# Choosing the fitting window for growth stress in slow tin plating

## Premises and conventions

I follow a model tin deposit on an elastic substrate, read by a multi-beam laser. Tension is positive, and so is the curvature it causes. For a deposit much thinner than its isotropic substrate, Stoney's relation turns curvature $\kappa$ into stress-thickness,

$$F=\frac{M_s h_s^2}{6}\,\kappa ,\qquad F(h)=\int_0^h\sigma(h')\,dh' ,$$

with $M_s$ the biaxial modulus and $h_s$ the thickness of the substrate. The integral presumes that buried layers keep their stress, so the growth stress is $\sigma=dF/dh$.

Each reading of $F$ carries independent noise of zero mean and standard deviation $S$. Thickness is known without error, and readings come evenly at $n$ per unit thickness. I fit a straight line by least squares over a window of width $w$ and take its slope as $\sigma$ at the window centre. I write $s=|\sigma''|$ and $q=\sigma^{(4)}$, both taken at the centre, with primes for thickness derivatives.

## The two errors and their balance

Let $x$ be the distance from the centre. For many readings, $\sum x_i^2\to n w^3/12$, so the slope has variance

$$V=\frac{12S^2}{n w^3}.$$

Even powers of $x$ in $F$ drop out of the slope by symmetry. The cubic term $\sigma''x^3/6$ leaves the bias

$$b=\frac{12}{w^3}\int_{-w/2}^{w/2}x\,\frac{\sigma''x^3}{6}\,dx=\frac{\sigma''w^2}{40}.$$

The mean-square error is $E=V+b^2$. Setting $dE/dw=0$ gives

$$-\frac{36S^2}{n w^4}+\frac{s^2w^3}{400}=0
\quad\Rightarrow\quad
w_0=\left[\frac{(120\,S)^2}{n\,s^2}\right]^{1/7}.$$

At this width $b^2=\tfrac34V$, hence $E_{\min}=21S^2/(n w_0^3)$. The root-mean-square error scales as $(S^2/n)^{2/7}s^{3/7}$.

## What dimensions alone can say

Force and length are the two dimensions in $w,S,n,s$. Two groups remain, and I choose

$$N=nw,\qquad G=\frac{S n^3}{s}.$$

Dimensions therefore give $N=f(G)$ with $f$ unknown. The power law needs one more premise: many readings per window, so that $S$ and $n$ enter through $S^2/n$ alone. The length built from $S^2/n$ and $s$ is then $[S^2/(n s^2)]^{1/7}$, and the balance above supplies the factor:

$$N_0=nw_0=(120\,G)^{2/7}.$$

## Windows away from the optimum

With $u=w/w_0$,

$$\frac{E}{E_{\min}}=\frac{4u^{-3}+3u^4}{7}.$$

- Narrow window: $E=V\,(1+\tfrac34u^7)$, dominated by noise.
- Wide window: $E=b^2\,(1+\tfrac43u^{-7})$, dominated by bias.
- Near the optimum: $E/E_{\min}=1+6(u-1)^2+\dots$

The two errors are equal at $u=(4/3)^{1/7}$. Halving the optimal width multiplies $E$ by 4.60; doubling it multiplies $E$ by 6.93.

## Few readings: small $S$, small $n$ or large $s$

All three changes lower $G$. For $N$ readings I set $w=N/n$, one spacing per reading. The exact sums give

$$V=\frac{12S^2}{n w^3}\,\frac{1}{1-N^{-2}},\qquad
b=\frac{\sigma''w^2}{40}\left(1-\frac{7}{3N^2}\right).$$

For large $N_0$ I treat $N$ as continuous and put $u=1+\delta$ with $\epsilon=N_0^{-2}$. The first-order condition is $21\delta=12\epsilon$, so

$$w=w_0\left(1+\frac{4}{7N_0^2}+\dots\right).$$

At the other end, $N=2$ is a plain difference of neighbours:

$$E_2=\frac{s^2}{576\,n^4}+2S^2n^2,\qquad
E_3=\frac{s^2}{36\,n^4}+\frac{S^2n^2}{2}.$$

The centre lies midway between readings for $N=2$ and on a reading for $N=3$. Equating the errors puts the crossover at

$$G_c^2=\frac{5}{288}.$$

Going from $N=2$ to $N\ge4$ adds at least $\tfrac{23}{200}s^2/n^4$ to the squared bias and removes less than $2S^2n^2$ of variance. It can pay only for $G^2>\tfrac{23}{400}$, which lies above $G_c^2$. Below $G_c$ two readings are therefore the best choice.

## A full record: large $S$ or small $s$

Now $w_0$ grows until it meets the record length $H$. I put the centre at $H/2$. Since $E$ falls with $w$ for $w<w_0$, the best window beyond this point is the whole record, with

$$E=\frac{12S^2}{nH^3}\left[1+\frac34\left(\frac{S_H}{S}\right)^2\right],\qquad
S_H=\frac{s\sqrt{nH^7}}{120}.$$

The crossover is $S=S_H$. At fixed $S$ it reads $s_H=120S/\sqrt{nH^7}$.

## Small $s$ with a finite fourth derivative

In a long record the next odd term of $F$ enters:

$$b=\frac{\sigma''w^2}{40}+\frac{q\,w^4}{4480}.$$

While the first term dominates, the same expansion about $w_0$ gives

$$w=w_0\left(1-\frac{3\,q\,w_0^2}{784\,\sigma''}+\dots\right).$$

For $\sigma''\to0$ the second term sets the optimum:

$$w=w_1\left(1-\frac{168\,\sigma''}{11\,q\,w_1^2}+\dots\right),\qquad
w_1=\left[\frac{9}{2}\,\frac{4480^2S^2}{n\,q^2}\right]^{1/11}.$$

The exponent of $S^2/n$ changes from $1/7$ to $1/11$. The two bias terms have equal size at $w_\times=\sqrt{112\,|\sigma''/q|}$. If their signs differ, they cancel at that width.

## Numbers for slow plating at one frame per second

The camera takes 1 frame per second. I assume a growth rate $R$ of 0.5 nm/s, so $n=f/R$, with $f$ the frame rate, is 2 readings per nm. The record length is set to 1000 nm.

For the substrate I assume $M_s$ = 200 GPa, $h_s$ = 200 µm and a curvature noise of 0.0001 1/m. Stoney's relation then gives $S$ = 0.133 N/m.

For the growth stress I assume

$$\sigma(h)=\sigma_\infty+\Delta\sigma\,e^{-h/\lambda},$$

with $\Delta\sigma$ = 20 MPa and $\lambda$ = 500 nm. The constant $\sigma_\infty$ adds a straight line to $F$ and causes no bias. At the record centre $s$ = 29.4 MPa/µm², and $q/\sigma''=1/\lambda^2$.

| Result of the model | Value |
|---|---|
| Optimal width $w_0$ | 284 nm |
| Readings in the window $N_0$ | 567 |
| Duration of the window | 567 s |
| Root-mean-square stress error | 0.0904 MPa |
| Relative shift of $w_0$ from finite $N_0$ | 1.78 × 10⁻⁶ |
| Relative shift of $w_0$ from $q$ | −0.00123 |

The window fits inside the record. Keeping the full exponential instead of its leading terms, in the limit of many readings, I find the optimum at 283 nm, which confirms the shift from $q$.

The balance of noise and bias in $E=V+b^2$ is plotted against the window width, with the bias from the cubic term of $F$ alone and with $S$ = 0.133 N/m, $n$ = 2 readings per nm and $s$ = 29.4 MPa/µm² held fixed. The total error follows the falling noise in narrow windows and the rising bias in wide ones. Its minimum lies at $w_0$, close to where the two contributions cross.

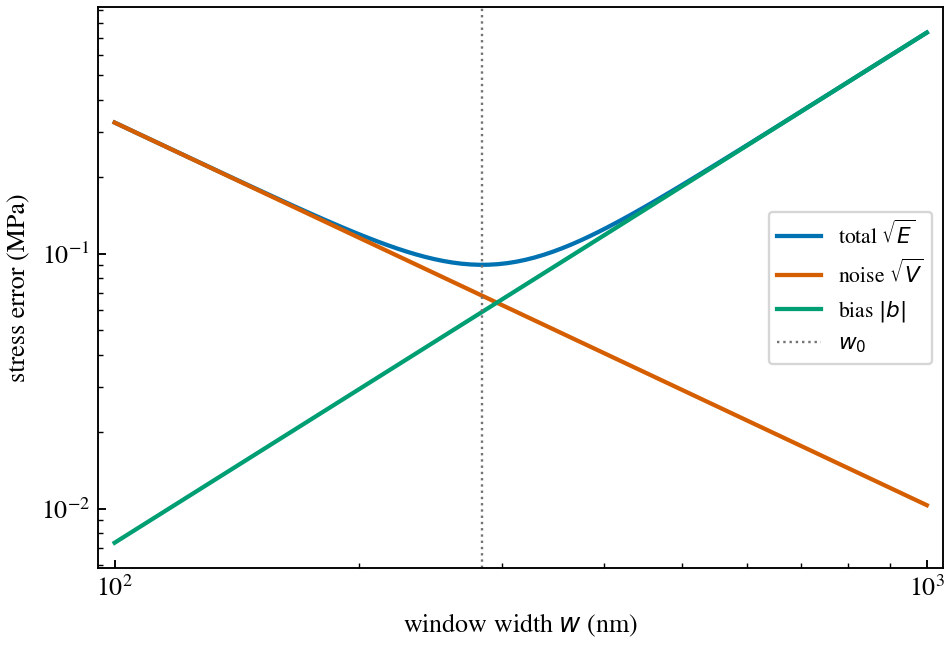

The crossovers follow by changing one parameter at a time:

| Change | Crossover |
|---|---|
| Less noise, down to two readings | $S$ = 4.85 × 10⁻¹⁰ N/m |
| Faster growth, down to two readings | $R$ = 325 nm/s |
| More noise, up to the full record | $S$ = 11.0 N/m |
| Smaller stress amplitude, up to the full record | $\Delta\sigma$ = 0.243 MPa |
| Wider window, equal bias terms | $w_\times$ = 5290 nm |

The first four entries use the cubic term of $F$ alone. The last width exceeds the record, so the regime governed by $q$ is not reached here.

At a fixed frame rate, $w_0\propto R^{1/7}$, while the window's duration goes as $R^{-6/7}$. Doubling the growth rate widens the optimal window by a factor of 1.10 and multiplies its duration by 0.552. In the many-readings regime, a slower deposit thus needs a slightly narrower window in thickness and a longer one in time.